# Three treatments of surface hopping

A model oxide surface at 473 K loses oxygen atoms from the gas. An impact on an empty site sticks with assumed probability $s=0.010$; one on an occupied site removes the adsorbed atom as O₂ with assumed probability $r=0.0010$. Adsorbed atoms may also hop, and two that meet leave as O₂.

Cover the legend in (b). Match the black, green and magenta curves to three treatments: no hopping, hopping to first order in its rate, and the full mean-field balance. Above which barrier is the simplest treatment good to 10 %?

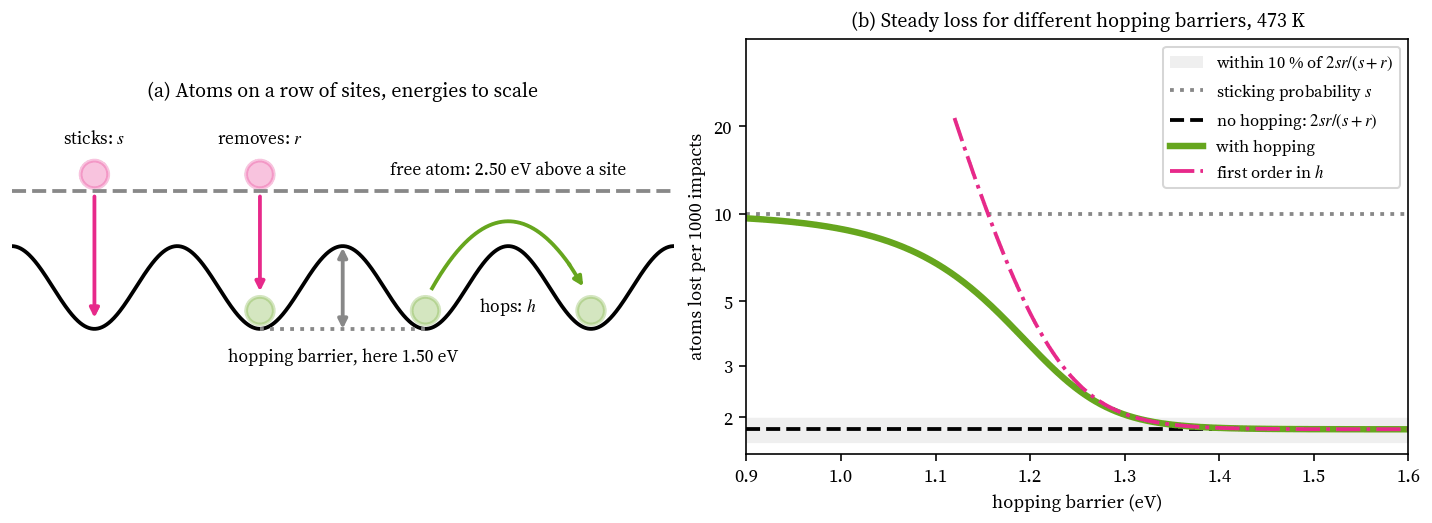

**Reasoning.** Black ignores the barrier, so it has no hopping: $2sr/(s+r)$.

Each impact costs the gas an atom with probability $s$ or $r$, depending on the site. The average cannot exceed the larger, $s$, which is the dotted line. Magenta breaks through it; find the barrier where it does. That curve must be the truncated expansion. Green bends over below the ceiling, as the full balance must: hopping can do no more than empty the sites.

Green enters the grey band near 1.3 eV. **From there to the right edge, 1.6 eV, the simple formula is good to 10 %.**

For 1 %, hopping must be ten times rarer. This takes $k_BT\ln 10\approx0.09$ eV more, so the barrier must be about 1.4 eV.